# Atomic-number exponent of annular dark-field contrast: limits and scaling

## 1. Model and conventions

**Beam.** A plane wave of electrons of mass $m$ and speed $v$, accelerated through a voltage $U$. With $\varepsilon=eU/mc^2$,

$$\gamma=1+\varepsilon,\qquad \beta=\frac vc,\qquad \gamma\beta=\sqrt{\varepsilon(2+\varepsilon)},\qquad k=\frac{\gamma\beta mc}{\hbar}.$$

The fine-structure constant is $\alpha$ and the Bohr radius is $a_B=\hbar/\alpha mc$.

**Atom.** A fixed centre of atomic number $Z$, in which the electron has the potential energy

$$V(r)=-\frac{Z\alpha\hbar c}{r}\,\mathrm e^{-r/R},\qquad R=\kappa a_BZ^{-1/3}.\tag{1}$$

The screening law is a premise of the model, with the assumed value $\kappa$ = 1. $Z$ is treated as continuous. Scattering is elastic and obeys the spinless wave equation $(\nabla^2+k^2)\Psi=(2\gamma m/\hbar^2)V\Psi$.

**Detector.** A ring that counts every electron with scattering angle $a<\theta<b$. The signal of one atom is the cross-section $\sigma$ into this ring. An *open* detector means the small-angle formulas with $b\to\infty$. Angles in formulas are in radians.

**Specimen.** Each electron scatters at most once, and atoms add in intensity. A foil of thickness $d$ with number densities $N_i$ sends the fraction $I=d\sum_iN_i\sigma_i$ of the beam to the detector.

**Local exponent.** At fixed $U$, $a$ and $b$,

$$n=\frac{\partial\ln\sigma}{\partial\ln Z}.$$

**Setting.** Hafnium ($Z$ = 72) against silicon ($Z$ = 14) at a high-k gate interface, with $U$ = 200 kV and $a$ = 60 mrad. All numbers below are those of the model.

## 2. Dimensional analysis

Measure lengths in units of $1/k$. The wave equation becomes

$$(\nabla^2+1)\Psi=-2\eta\,\frac{\mathrm e^{-\theta_0r}}{r}\,\Psi,\qquad \eta=\frac{Z\alpha}{\beta},\qquad \theta_0=\frac1{kR}=\frac{\alpha Z^{1/3}}{\kappa\gamma\beta}.\tag{2}$$

Hence $k^2\sigma$ is a function of four pure numbers: the coupling $\eta$, the screening angle $\theta_0$, and $a$ and $b$. The atomic number enters twice, through $\eta\propto Z$ and $\theta_0\propto Z^{1/3}$.

Add two premises: the amplitude is taken to first order in $\eta$ (first Born approximation), and angles are small. The amplitude is then proportional to the Fourier transform of $V$ at wave-vector transfer $q=k\theta$. By dimensions it equals $k\eta R^2$ times a function of $qR$. With $d\Omega=2\pi q\,dq/k^2$, an open detector gives

$$\sigma=\eta^2R^2\,G(x),\qquad x=kaR=\frac a{\theta_0}.$$

Since $\eta^2R^2\propto Z^{4/3}$ and $x\propto aZ^{-1/3}$,

$$n=\frac43-\frac13\,\frac{\partial\ln\sigma}{\partial\ln a}.\tag{3}$$

This holds for any screening function of $r/R$ in place of the exponential. Three consequences follow.

- Raising $a$ removes electrons from the detector, so $n\ge4/3$.
- If the amplitude is finite at $q=0$, the lost signal is proportional to $a^2$ at small $a$, so $n\to4/3$ as $x\to0$.
- If $R$ drops out of $\sigma$ at large $x$, then $G\propto x^{-2}$ and $n\to2$.

In the setting $\gamma$ = 1.391, $\beta$ = 0.695 and $k$ = 2.51 pm⁻¹.

| Atom | $R$ (pm) | $\theta_0$ (mrad) | $\eta$ | $x$ |
|---|---|---|---|---|
| Si | 22.0 | 18.2 | 0.147 | 3.30 |
| Hf | 12.7 | 31.4 | 0.756 | 1.91 |

Sections 3 to 7 keep the first-order amplitude. Section 8 derives the corrections in $\eta$.

## 3. First-order signal and exponent

Integrating the Born amplitude over the directions of $\mathbf r$ leaves

$$f(q)=\frac{2k\eta}{q}\int_0^\infty \mathrm e^{-r/R}\sin qr\,dr=\frac{2k\eta}{q^2+R^{-2}}.$$

At any angle $q=ks$ with $s=2\sin(\theta/2)$, and $d\Omega=2\pi s\,ds$. Thus $d\sigma/d\Omega=4\eta^2/[k^2(s^2+\theta_0^2)^2]$, and between the ring edges $s_a$ and $s_b$

$$\sigma=\frac{4\pi\eta^2}{k^2}\left[\frac1{s_a^2+\theta_0^2}-\frac1{s_b^2+\theta_0^2}\right].\tag{4}$$

For small angles and an open detector,

$$\sigma=\frac{4\pi\eta^2}{k^2(a^2+\theta_0^2)}=\frac{\sigma_{\rm tot}}{1+x^2},\qquad \sigma_{\rm tot}=4\pi\eta^2R^2.\tag{5}$$

The signal is proportional to $Z^2/(a^2+\theta_0^2)$. With $\partial\theta_0^2/\partial\ln Z=\tfrac23\theta_0^2$,

$$\boxed{\,n=2-\frac23\,\frac{\theta_0^2}{a^2+\theta_0^2}\,}\tag{6}$$

so $4/3<n<2$ for $a>0$. Equation (3) applied to (5) gives the same result.

In the setting, silicon has $\sigma$ = 11.0 pm² and $n$ = 1.944. Hafnium has $\sigma$ = 249 pm² and $n$ = 1.857.

## 4. Inner angle

**Small, $x\ll1$.**

$$\sigma=4\pi\eta^2R^2\,(1-x^2+\dots),\qquad n=\frac43+\frac23x^2+O(x^4).$$

The detector collects nearly all scattered electrons. The squared charge supplies $Z^2$ and the shrinking area $R^2$ supplies $Z^{-2/3}$.

**Large, $x\gg1$.**

$$\sigma=\frac{4\pi\eta^2}{k^2a^2}\left(1-\frac1{x^2}+\dots\right),\qquad n=2-\frac{2}{3x^2}+O(x^{-4}).$$

The leading term contains no $R$. It is the Rutherford cross-section of the bare nucleus.

**Crossover.** Equation (6) can be written

$$n=\frac53+\frac13\tanh(\ln x).$$

On a logarithmic angle axis the step is antisymmetric about $a=\theta_0$, where $n=5/3$ and the slope is $1/3$. It is one tenth complete at $x=1/3$ and nine tenths complete at $x=3$, so it spans a factor of 9 in angle.

**Cost in signal.** The collected share of the scattered electrons is $\varphi=\sigma/\sigma_{\rm tot}=1/(1+x^2)$. Therefore

$$2-n=\tfrac23\,\varphi.\tag{7}$$

The deficit of the exponent and the collected share vanish together. A deficit of at most $1/10$ requires $\varphi\le3/20$, or $x^2\ge17/3$. In the setting this means $a\ge$ 43.3 mrad for silicon and $a\ge$ 74.7 mrad for hafnium.

## 5. Atomic number and voltage

### Atomic number

At fixed $a$ and $U$, write $x=(Z_c/Z)^{1/3}$ with $Z_c=(\kappa a\gamma\beta/\alpha)^3$. The two regimes of Section 4 become

$$n\simeq2-\frac23\left(\frac Z{Z_c}\right)^{2/3}\quad(Z\ll Z_c),\qquad n\simeq\frac43+\frac23\left(\frac{Z_c}Z\right)^{2/3}\quad(Z\gg Z_c).$$

Differentiating (6) once more gives

$$\frac{\partial n}{\partial\ln Z}=-\frac49\,\varphi(1-\varphi).$$

The exponent falls with $Z$, at a rate of at most $1/9$ per unit of $\ln Z$. The curve of $\ln\sigma$ against $\ln Z$ is concave, so no single power law fits it over a finite range.

At 200 kV, $Z_c$ exceeds 83 once $a$ exceeds 32.9 mrad. The inner angle of the setting is larger, so (6) gives $n>5/3$ for every element from H to Bi.

### Voltage

Define $p=\alpha Z^{1/3}/\kappa a$, so that $x^2=\varepsilon(2+\varepsilon)/p^2$. Equation (5) becomes

$$\sigma=4\pi(Z\alpha R)^2\,\frac{(1+\varepsilon)^2}{\varepsilon(2+\varepsilon)}\,\frac{1}{1+\varepsilon(2+\varepsilon)/p^2}.$$

**Low voltage, $\varepsilon\ll\min(1,p^2)$.**

$$\sigma\simeq\frac{2\pi(Z\alpha R)^2}{\varepsilon}\left[1+\left(\frac32-\frac2{p^2}\right)\varepsilon\right],\qquad n\simeq\frac43+\frac{4\varepsilon}{3p^2}.$$

Here $\eta^2\simeq(Z\alpha)^2/2\varepsilon$, so the first-order premise also demands $\varepsilon\gg(Z\alpha)^2$.

**High voltage, $\varepsilon\gg\max(1,p)$.** Using $Rp=\hbar/mca$,

$$\sigma\simeq4\pi\left(\frac{Z\alpha\hbar c}{a\,eU}\right)^2\left(1-\frac2\varepsilon\right),\qquad n\simeq2-\frac{2p^2}{3\varepsilon^2}.$$

The signal falls as $1/U$ in the first regime and as $1/U^2$ in the second.

**Crossover.** The condition $x=1$ is $\gamma\beta=p$. The voltage and the coupling there are

$$eU_c=mc^2\left(\sqrt{1+p^2}-1\right),\qquad \eta(U_c)=\kappa aZ^{2/3}\sqrt{1+p^2}.$$

For silicon $U_c$ = 21.5 kV and $\eta(U_c)$ = 0.363. For hafnium $U_c$ = 61.7 kV and $\eta(U_c)$ = 1.16. The hafnium coupling exceeds 1 at this voltage, so its crossover lies outside the premise $\eta\ll1$.

## 6. Outer angle and finite angles

Keep $b$ finite in the small-angle form of (4):

$$\sigma=\frac{4\pi\eta^2}{k^2}\,\frac{b^2-a^2}{(a^2+\theta_0^2)(b^2+\theta_0^2)}.$$

The factor $b^2-a^2$ contains no $Z$, so each edge contributes one term to the exponent:

$$n=2-\frac23\left[\frac{\theta_0^2}{a^2+\theta_0^2}+\frac{\theta_0^2}{b^2+\theta_0^2}\right].\tag{8}$$

The range widens to $2/3<n<2$.

- **Wide ring, $b\gg a,\theta_0$.** The exponent lies below (6) by $2\theta_0^2/3b^2$ to leading order.
- **Thin ring, $b\to a$.** Here $n=2-\tfrac43\varphi$, with twice the deficit of the open detector.
- **Small ring, $b\ll\theta_0$.** Here $n\simeq\tfrac23+\tfrac23(a^2+b^2)/\theta_0^2$. The ring samples the forward intensity $f(0)^2\propto Z^2R^4\propto Z^{2/3}$.

**Crossovers.** The bracket in (8) equals 1 when $ab=\theta_0^2$. A finite ring therefore has $n>4/3$ if and only if the geometric mean of its edges exceeds $\theta_0$. Relative to the open detector it loses the fraction $(a^2+\theta_0^2)/(b^2+\theta_0^2)$ of the signal, which is one half at $b^2=2a^2+\theta_0^2$.

With $b$ = 200 mrad in the setting, $n$ = 1.938 for silicon and 1.841 for hafnium. The signal losses are 9.7 % and 11.2 %.

**Finite angles.** By (4), equation (8) holds at any angle with $a,b$ replaced by $s_a,s_b$. Take $b=\pi$, so that $s_b=2$, and expand $s_a^2=a^2(1-a^2/12+\dots)$. To second order in $a$ and $\theta_0$, the shift from (6) is

$$\Delta n=-\frac{a^2}{18}\,\varphi(1-\varphi)-\frac{\theta_0^2}{6}.$$

For hafnium in the setting $\Delta n$ = −2.0 × 10⁻⁴.

## 7. Hafnium against silicon

Return to the open detector. Write $\theta_{\rm Hf}$ and $\theta_{\rm Si}$ for the two screening angles and $\zeta_Z=Z_{\rm Hf}/Z_{\rm Si}$. The contrast per atom and the two-point exponent are

$$C=\frac{\sigma_{\rm Hf}}{\sigma_{\rm Si}}=\zeta_Z^2\,\frac{a^2+\theta_{\rm Si}^2}{a^2+\theta_{\rm Hf}^2},\qquad \bar n=\frac{\ln C}{\ln\zeta_Z}.\tag{9}$$

By the definition of $n$, the exponent $\bar n$ is the mean of $n$ over $\ln Z$ between the two elements. Since $n$ falls with $Z$, it follows that $n_{\rm Hf}<\bar n<n_{\rm Si}$.

The inner angle $a$ carries all three exponents from $4/3$ towards 2, as the plot of (6) and (9) shows for an open detector at $U$ = 200 kV. On the logarithmic axis the two local exponents trace the same step, each passing $5/3$ at its own screening angle, 18.2 mrad for silicon and 31.4 mrad for hafnium. The two-point exponent stays between them and reaches 1.906 at the 60 mrad of the setting.

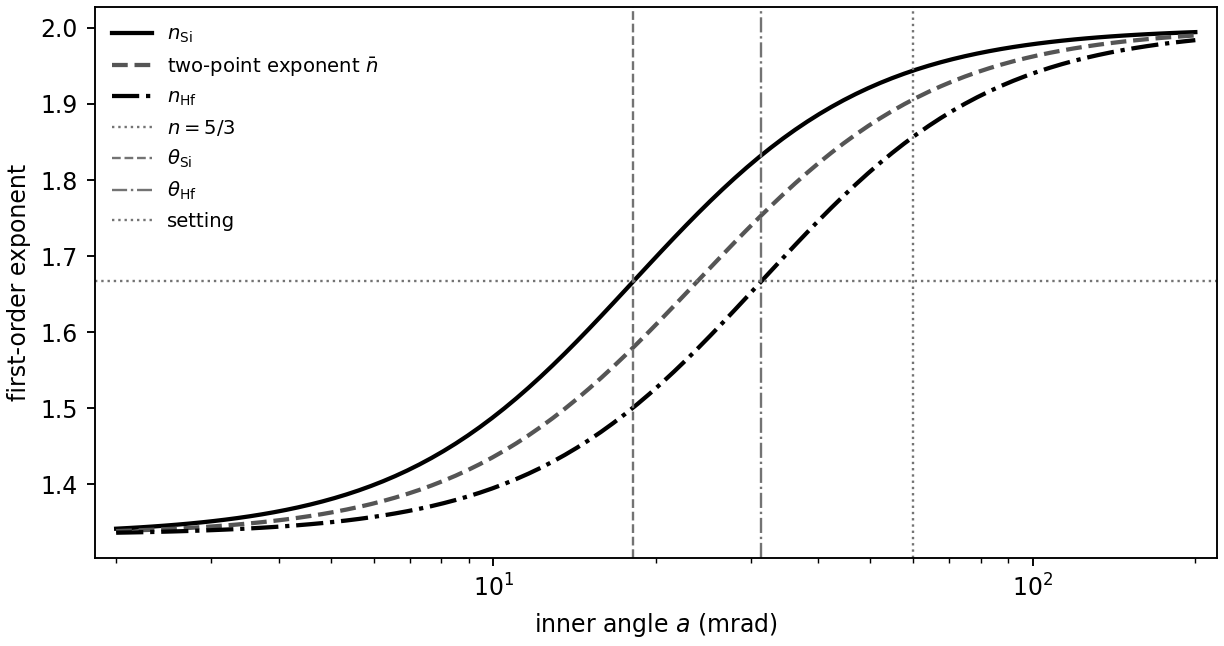

**Small angle, $a\ll\theta_{\rm Si}$.**

$$C\simeq\zeta_Z^{4/3}\left[1+a^2\left(\theta_{\rm Si}^{-2}-\theta_{\rm Hf}^{-2}\right)\right].$$

**Large angle, $a\gg\theta_{\rm Hf}$.**

$$C\simeq\zeta_Z^2\left[1-\frac{\theta_{\rm Hf}^2-\theta_{\rm Si}^2}{a^2}\right].$$

The contrast rises monotonically from 8.88 to 26.4.

**Crossover.** At $a^2=\theta_{\rm Si}\theta_{\rm Hf}$ the fraction in (9) equals $\theta_{\rm Si}/\theta_{\rm Hf}=\zeta_Z^{-1/3}$, so $\bar n=5/3$. This angle is 23.9 mrad.

| $a$ (mrad) | $n_{\rm Si}$ | $n_{\rm Hf}$ | $\bar n$ | $C$ |
|---|---|---|---|---|
| 10 | 1.488 | 1.395 | 1.436 | 10.5 |
| 30 | 1.821 | 1.652 | 1.740 | 17.3 |
| 60 | 1.944 | 1.857 | 1.906 | 22.7 |
| 100 | 1.979 | 1.940 | 1.963 | 24.9 |

**Hafnium in the silicon.** Let hafnium replace a fraction $w$ of the silicon atoms at fixed total density and thickness. Then $I/I_{\rm Si}=1+w(C-1)$. Reading this signal with a $Z^2$ law returns $w$ multiplied by $(C-1)/(\zeta_Z^2-1)$. The factor is 0.852 at 60 mrad.

**Step at the interface.** Take a model stack of uniform thickness, with assumed densities $N_{\rm Si}$ = 50 atoms per nm³ on one side and $N_{\rm ox}$ = 28 HfO₂ units per nm³ on the other. Then

$$\frac{I_{\rm ox}}{I_{\rm Si}}=\frac{N_{\rm ox}(\sigma_{\rm Hf}+2\sigma_{\rm O})}{N_{\rm Si}\,\sigma_{\rm Si}}.$$

The ratio is 13.1, and oxygen supplies 2.9 % of the oxide signal.

**Thickness.** The elastic mean free path is $\Lambda=1/\sum_iN_i\sigma_{{\rm tot},i}$. For independent events the number of collisions is Poisson distributed with mean $d/\Lambda$, so double and single events occur in the ratio $d/2\Lambda$. The single-scattering premise is therefore $d\ll\Lambda$. The model stack has $\Lambda$ = 153 nm in the silicon and 27.8 nm in the oxide.

## 8. Coupling

Replace the first-order premise by the straight-line (eikonal) approximation, with the conditions $\theta\ll1$, $\theta_0\ll1$ and $\eta\theta_0\ll1$. For hafnium $\eta\theta_0$ = 0.024. A ray at impact parameter $uR$ gains the phase

$$-\frac1{\hbar v}\int_{-\infty}^{\infty}V\,dz=2\eta K_0(u),$$

where $K_0$ is the modified Bessel function. With $Q=\theta/\theta_0$ and the Bessel function $J_0$, the amplitude is $f=-ikR^2A(Q)$. For an open detector,

$$A(Q)=\int_0^\infty uJ_0(Qu)\left[\mathrm e^{2i\eta K_0(u)}-1\right]du,\qquad \sigma=2\pi R^2\int_x^\infty Q\,|A|^2\,dQ.\tag{10}$$

To first order $A=2i\eta/(1+Q^2)$, which returns (5).

### Vanishing inner angle

At $x=0$, Parseval's theorem for the Hankel transform turns (10) into

$$\sigma_{\rm tot}=8\pi R^2\int_0^\infty u\sin^2(\eta K_0)\,du.\tag{11}$$

Since $R^2\propto Z^{-2/3}$ and $\eta\propto Z$, the exponent at $a=0$ is

$$n_0=-\frac23+\eta\,\frac{\int_0^\infty uK_0\sin(2\eta K_0)\,du}{\int_0^\infty u\sin^2(\eta K_0)\,du}.\tag{12}$$

**Weak coupling.** Use $\sin^2y=y^2-y^4/3+\dots$ with $\int_0^\infty uK_0^2\,du=1/2$ and $\int_0^\infty uK_0^4\,du=7\zeta(3)/8$, where $\zeta(3)$ is the Riemann zeta function at 3:

$$\sigma_{\rm tot}=4\pi\eta^2R^2\left[1-\frac{7\zeta(3)}{12}\eta^2+O(\eta^4)\right],\qquad n_0=\frac43-\frac{7\zeta(3)}{6}\eta^2+O(\eta^4).$$

The correction takes the exponent below $4/3$, so that bound belongs to the first-order amplitude. The $\eta^2$ term in the bracket reaches unit size at $\eta$ = 1.19, which sets the crossover scale.

**Strong coupling.** With $K_0\simeq\sqrt{\pi/2u}\;\mathrm e^{-u}$, the product $\eta K_0$ falls through 1 at $u_c=\ln\eta-\tfrac12\ln\ln\eta+O(1)$. Inside this radius $\sin^2(\eta K_0)$ averages to $1/2$, and outside it decays exponentially. The edge has a width of order 1, so $\sigma_{\rm tot}=2\pi R^2[u_c^2+O(u_c)]$. For $\ln\eta\gg1$,

$$\sigma_{\rm tot}\simeq2\pi R^2\ln^2\eta,\qquad n_0\simeq-\frac23+\frac2{\ln\eta}.$$

The dependence on the charge is logarithmic, so in the formal limit $\ln\eta\to\infty$ the exponent tends to $-2/3$, that of the area $R^2$.

### Large inner angle

The expansion of $A$ at large $Q$ is fixed by the integrand at small $u$. Put $\ell=\ln(u/2)+\gamma_E$, with Euler's constant $\gamma_E$. Then $K_0=-\ell+\tfrac14u^2(1-\ell)+\dots$ and

$$\mathrm e^{2i\eta K_0}=\mathrm e^{-2i\eta\ell}\left[1+\tfrac12i\eta u^2(1-\ell)+\dots\right].$$

Transform term by term with Weber's integral, continued analytically in $\mu$:

$$\int_0^\infty u^{1+\mu}J_0(Qu)\,du=\frac{2^{1+\mu}\,\Gamma(1+\mu/2)}{Q^{2+\mu}\,\Gamma(-\mu/2)}.$$

The $-1$ in (10) has $\mu=0$ and contributes nothing. The leading term has $\mu=-2i\eta$ and modulus $2\eta/Q^2$. The $u^2$ term has $\mu=2-2i\eta$, and its logarithm follows by differentiating with respect to $\mu$. Together they give $|A|\simeq(2\eta/Q^2)\,|1+\delta|$ with

$$\delta=-\frac{(1-i\eta)^2(1+2i\eta L)+2\eta^2(1-i\eta)}{Q^2},\qquad L=\ln Q-g.$$

Here $g=\gamma_E+\operatorname{Re}\psi(1+i\eta)$ and $\psi$ is the digamma function. Keeping $2\operatorname{Re}\delta$,

$$|A|^2\simeq\frac{4\eta^2}{Q^4}\left[1-\frac2{Q^2}\left(1+\eta^2+4\eta^2L\right)\right].$$

Integration from $x$ to infinity gives

$$\sigma\simeq\frac{4\pi\eta^2}{k^2a^2}\left[1-\frac{1+\eta^2(2+4\ln x-4g)}{x^2}\right].\tag{13}$$

The leading term is the Rutherford value, so $n\to2$ as $x\to\infty$ at any fixed $\eta$. The approach to the limit does depend on the coupling. Differentiate (13) with $\eta\propto Z$ and $x\propto Z^{-1/3}$, and use $g=O(\eta^2)$:

$$n\simeq2-\frac2{3x^2}\left[1+\eta^2(6+16\ln x)+O(\eta^4)\right].$$

At large $x$ the first-order deficit (7) thus requires $\eta^2(6+16\ln x)\ll1$, a stricter condition than $\eta\ll1$.

### Numbers for the interface

Numerical integration of (10) to (12) gives the following values.

| Quantity | Si | Hf |
|---|---|---|
| $\sigma_{\rm tot}$, eikonal over first order | 0.985 | 0.736 |
| $n_0$ | 1.30 | 0.85 |
| $\sigma$ at 60 mrad, eikonal over first order | 0.99 | 0.74 |

The coupling lowers the hafnium signal by a larger fraction than the silicon signal. At 60 mrad the contrast falls from $C$ = 22.7 to 16.9, and the two-point exponent from 1.91 to 1.73. A $Z^2$ reading of the hafnium fraction then returns 0.63 times the true $w$ of the model.

## 9. Crossovers collected

| Parameter | Premises | Crossover | Below it | Above it |
|---|---|---|---|---|
| Inner angle | first order, open detector | $a=\theta_0$ | $n\to4/3$ | $n\to2$ |
| Atomic number | first order, open detector | $Z=Z_c$ | $n\to2$ | $n\to4/3$ |
| Voltage | first order, open detector | $\gamma\beta=p$ | $n\to4/3$ | $n\to2$ |
| Ring edges | first order, small angles | $ab=\theta_0^2$ | $2/3<n<4/3$ | $4/3<n<2$ |
| Coupling | eikonal, open detector, $a=0$ | $\eta\sim1$ | $n\to4/3$ | $n\to-2/3$ |

The first three rows are the single condition $kaR=1$, solved for three different variables.